\section*{A nitrogen curtain with a velocity profile}

\textbf{Student.} I have a curtain of nitrogen between the trimethylaluminium zone and the water zone. The precursor diffuses against the purge, so I balance the two and read off the velocity. Why should the shape of the flow matter?

\textbf{Lecturer.} Write the balance first. Let $x$ run from the trimethylaluminium edge, $x=0$, to the water edge, $x=L$. The nitrogen flows towards $-x$ with speed $U>0$.

\textbf{Student.} In steady state, with zero net precursor flux,
\begin{equation}
-D\frac{dC}{dx}-UC=0,\qquad \frac{C(L)}{C_0}=e^{-UL/D}.
\end{equation}
Attenuation by a factor $A$ then needs
\begin{equation}
U_0=\frac{D}{L}\ln A .
\end{equation}

\textbf{Lecturer.} That holds for a uniform velocity. Now take a gap of height $H$ between the moving substrate at $y=0$ and the fixed gas head at $y=H$. The local purge speed is $w(y)$, with mean $U$. Write $\langle\cdot\rangle$ for the mean over the gap. The flux balance becomes
\begin{equation}
-D\frac{d\langle c\rangle}{dx}-\langle wc\rangle=0 .
\end{equation}
You replaced $\langle wc\rangle$ by $U\langle c\rangle$. That is where plug flow enters.

\textbf{Student.} But $U$ is the mean speed. The slow gas near the walls and the fast gas in the middle should cancel.

\textbf{Lecturer.} They cancel if $c$ is the same at every height. In general,
\begin{equation}
\langle wc\rangle=U\langle c\rangle+\langle (w-U)(c-\langle c\rangle)\rangle ,
\end{equation}
and we have to find the last term.

\textbf{Student.} Then what is $w$? My substrate moves, too.

\textbf{Lecturer.} Let it move with speed $V$ towards $+x$, from trimethylaluminium to water, against the purge. Take steady, fully developed laminar flow of constant density and viscosity, without slip. The pressure gradient is constant, so $w$ is quadratic in $\eta=y/H$. The conditions $w(0)=-V$, $w(1)=0$ and $\langle w\rangle=U$ fix it:
\begin{equation}
\frac{w}{U}=g(\eta)=6\eta(1-\eta)+r(1-\eta)(3\eta-1),\qquad r=\frac{V}{U}.
\end{equation}

\textbf{Student.} So $U$ already includes the gas that the substrate drags along?

\textbf{Lecturer.} Yes. It is the net mean speed. The term proportional to $V$ at fixed $U$ has zero mean, so what it changes is the shape.

\textbf{Student.} And the precursor? It can stick to the substrate.

\textbf{Lecturer.} We assume saturated surfaces that neither take up nor release it, a dilute precursor with constant $D$, and no reaction in the curtain. Then
\begin{equation}
D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}\right)+w\frac{\partial c}{\partial x}=0,
\qquad \left.\frac{\partial c}{\partial y}\right|_{y=0,H}=0 .
\end{equation}
We follow the solution $c=f(\eta)e^{-\kappa x}$ that tends to the plug result as the gap narrows. We also assume that the conditions at both edges of the curtain match its transverse shape. From here on $C_0$ and $C(L)$ are gap means.

\textbf{Student.} You have dropped my zero-flux condition.

\textbf{Lecturer.} It is still there. With no flux through the walls, the total flux along $x$ is independent of $x$. For this solution it is also proportional to $e^{-\kappa x}$. With $\kappa>0$, both statements can hold together if the flux is zero, and in no other way.

\textbf{Student.} Fine. But diffusion across a thin gap evens out the concentration, so I still expect your extra term to vanish.

\textbf{Lecturer.} It vanishes in the limit, and we want the first step away from it. Keep $r$ fixed, take $\varepsilon=(UH/D)^2$ as small, and write
\begin{equation}
c=\langle c\rangle\,[1+\varepsilon f_1(\eta)+\dots],\qquad \langle f_1\rangle=0 .
\end{equation}
To leading order $\langle c\rangle$ decays as $e^{-Ux/D}$. Putting this into the transport equation gives
\begin{equation}
\frac{U^2}{D}+\frac{D}{H^2}\,\varepsilon f_1''-\frac{U^2}{D}\,g=0
\quad\Rightarrow\quad f_1''=g-1 .
\end{equation}
One integration, with $f_1'(0)=0$, yields
\begin{equation}
f_1'=-\eta(1-\eta)\,[\,1-2\eta+r(1-\eta)\,],
\end{equation}
which vanishes at $\eta=1$ as well, as the other wall requires.

\textbf{Student.} Now the sign. Could the profile help me?

\textbf{Lecturer.} Integrate by parts:
\begin{equation}
\langle (g-1)f_1\rangle=\langle f_1''f_1\rangle=-\langle f_1'^2\rangle
=-\frac{1+r+2r^2}{210}.
\end{equation}
It is negative. Precursor is depleted where the purge is fast and enriched where it is slow, in the sense of this average. The flux balance then gives
\begin{equation}
\kappa=\frac{U}{D}\left[1-\frac{U^2H^2}{D^2}\,\frac{1+r+2r^2}{210}\right]
\end{equation}
to first order in $\varepsilon$. The decay is slower than in plug flow.

\textbf{Student.} So I raise the purge. By how much?

\textbf{Lecturer.} Set $\kappa L=\ln A$ and solve to the same order:
\begin{equation}
U=U_0(1+\delta),\qquad
\delta=\frac{U_0^2H^2}{D^2}\,\frac{1+r_0+2r_0^2}{210},\qquad r_0=\frac{V}{U_0}.
\end{equation}

\textbf{Student.} With that denominator, I would bet that this is nothing.

\textbf{Lecturer.} Let us put in a model reactor: a curtain of length 5 mm, a gap of 0.4 mm, a substrate speed of 0.1 m/s and a required attenuation of 10⁶. For the diffusion coefficient of the precursor in nitrogen we assume 0.15 cm$^2$/s. What does plug flow ask for?

\textbf{Student.} $U_0=$ 4.14 cm/s.

\textbf{Lecturer.} And the correction is $\delta=$ 8.8\%, so the mean purge speed must rise to 4.51 cm/s.

\textbf{Student.} That is a small turn of the valve.

\textbf{Lecturer.} Now leave the valve at $U_0$. The correction sits in an exponent, so the leak at the water edge is multiplied by
\begin{equation}
\frac{C(L)}{C_0/A}=e^{\delta\ln A}=A^{\delta},
\end{equation}
which is 3.4 here, with $\kappa$ taken to first order.

\textbf{Student.} Then the parabola in the middle of the gap is to blame?

\textbf{Lecturer.} Set $V=0$ at the same $U_0$, and $\delta$ falls to 0.58\%, less than a tenth of its value with the moving substrate. In this model the substrate motion makes most of the correction.

\textbf{Student.} Then I reverse the substrate, so that it moves with the purge.

\textbf{Lecturer.} Change the sign of $V$ and keep the mean purge speed. Now $\delta=$ 6.0\%. It is smaller, but reversal cannot remove it, because
\begin{equation}
1+r+2r^2=2\left(r+\frac{1}{4}\right)^2+\frac{7}{8}>0
\end{equation}
for either sign of $r$.

\textbf{Student.} One last objection. You expanded in $\varepsilon$, and here $UH/D$ is 1.1 at $U_0$, while $VH/D$ is 2.7. Those are not small.

\textbf{Lecturer.} So we check without the expansion. Fix $\kappa=\ln A/L$ and put $k=\kappa H$, $b=VH/D$ and $P=UH/D$. The transport equation becomes an eigenvalue problem for the required $P$:
\begin{equation}
f''+k^2f-kb\,(1-\eta)(3\eta-1)f=kP\,6\eta(1-\eta)f,\qquad f'(0)=f'(1)=0 .
\end{equation}
The largest eigenvalue belongs to the solution without a node, which is the one we followed. Multiply by a trial polynomial, integrate over the gap, and use polynomials up to degree five for $f$. The required increase over $U_0$ comes out as 9.9\%, against 8.8\% from the first correction. The two differ by less than a quarter of that correction.

The plot below shows both results against the substrate speed $V$, for the same curtain length of 5 mm, gap of 0.4 mm, attenuation of 10⁶ and diffusion coefficient of 0.15 cm$^2$/s. Each curve has its minimum near a resting substrate and rises on both sides, more strongly when the substrate moves against the purge. Neither comes down to the plug-flow line, so no choice of $V$ removes the correction.

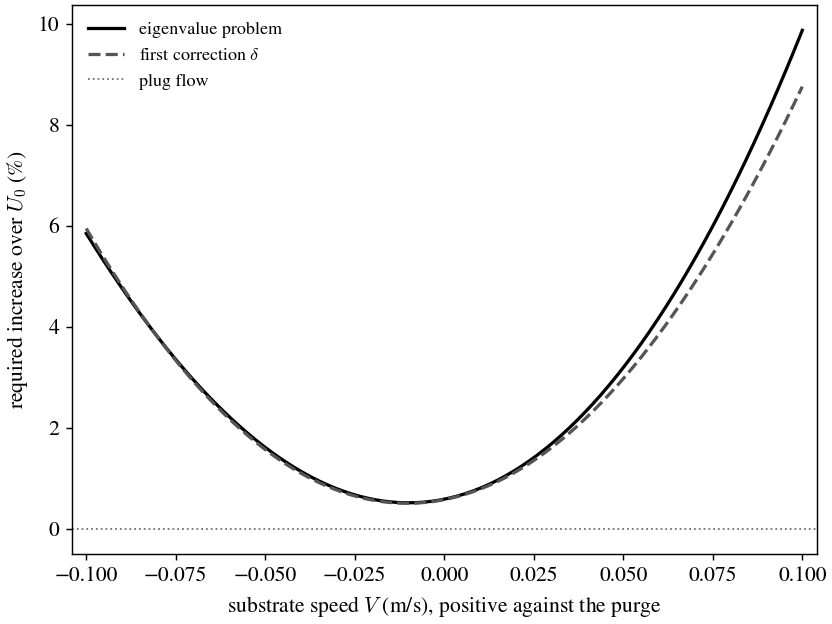

\textbf{Student.} So I may keep the exponential, but its rate has to carry the velocity profile.

\textbf{Lecturer.} Yes, with $U$ as the net mean speed. For this model curtain, the purge setting is then 4.55 cm/s from the eigenvalue problem, instead of the plug-flow value of 4.14 cm/s.